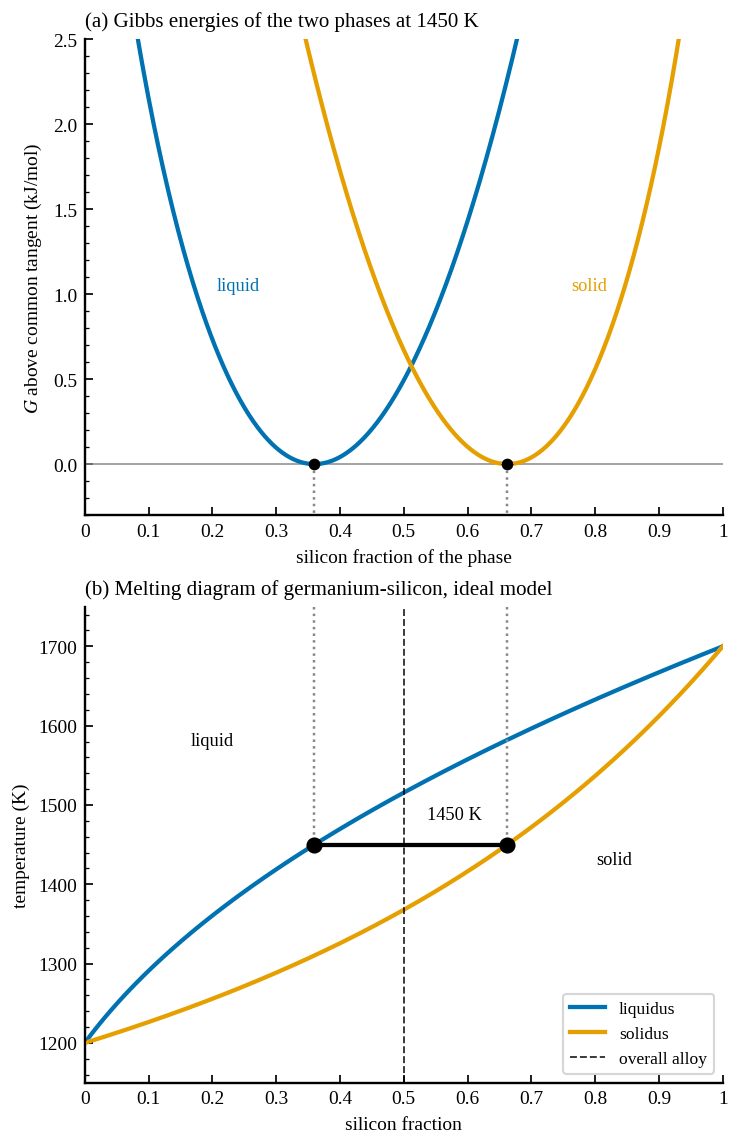

Hi Leilani,

Don't set the droplets to freeze at 1450 K. For a uniform half-and-half germanium-silicon solid, the freezing front has to be colder than about 1444 K, and I'd aim for 1400 K to leave a margin. That limit isn't drawn in the figure, but you can get it from two heights in panel (a).

You want the liquid to solidify so fast that the atoms have no time to sort themselves, which means that the solid inherits the liquid's composition. So compare the two phases at the same silicon fraction: go to 0.50 on the horizontal axis of (a) and read the blue and orange curves there. Both heights are measured from the same line, so their difference is the true Gibbs energy difference between uniform solid and uniform liquid. Check which curve is lower: that settles the question at 1450 K.

I read a gap of 0.15 to 0.2 kJ/mol. To turn it into a temperature, we need to know how fast it changes on cooling. The curves come from an ideal-solution model, in which both phases have the same mixing entropy at a given composition. That part cancels, leaving only the average fusion entropy of the two elements:

$$
\Delta S \approx \tfrac12\left(\frac{37000}{1200}+\frac{50000}{1700}\right)\ \text{J/(mol K)} \approx 30\ \text{J/(mol K)}
$$

Each kelvin of cooling therefore moves the solid down by 30 J/mol relative to the liquid. A gap of 150 to 200 J/mol closes after 5 to 7 K, which puts the limit near 1444 K.

Now follow the dashed line in panel (b) up to the blue liquidus and subtract 1444 K from the temperature you find there. That is the undercooling your droplets must survive without crystallizing, and it comes to roughly 70 K. In that whole range the liquid can already lower its Gibbs energy by freezing, but only by making a solid richer in silicon than itself. Any crystal that starts there will segregate.

The crossing in (a) tells you how much the recipe matters. It marks the one composition whose limit is exactly 1450 K. Your alloy sits just to its left, so a slightly more silicon-rich melt would pass at the temperature you proposed.

Three things to keep in mind for the run:

- **The margin.** The model uses rounded melting data and ideal mixing. The measured liquidus near mid-composition lies roughly 30 K above the ideal one, so the real limit may also be shifted, by an amount these curves can't give. Six kelvin is too little to rely on in either direction. At 1400 K the model gives the uniform solid an advantage of about $44 \times 30 \approx 1300$ J/mol over the liquid.
- **The front temperature.** Freezing releases heat, so the growing crystal can be warmer than the droplet was at the start. It is the front that must stay below the limit. Being below it makes uniform freezing possible; the front must also move fast enough to trap the atoms.
- **Afterwards.** At 1400 K the dashed line is still between the two curves in (b), so the uniform solid you've made is not yet the equilibrium state. Keep cooling until you are below the orange solidus, and don't hold the sample on the way.

If you change the composition, send me the new silicon fraction and your reading of the gap there. The fusion entropies of the two elements are so similar that dividing by 30 J/(mol K) will still do.

Best,
Tomasz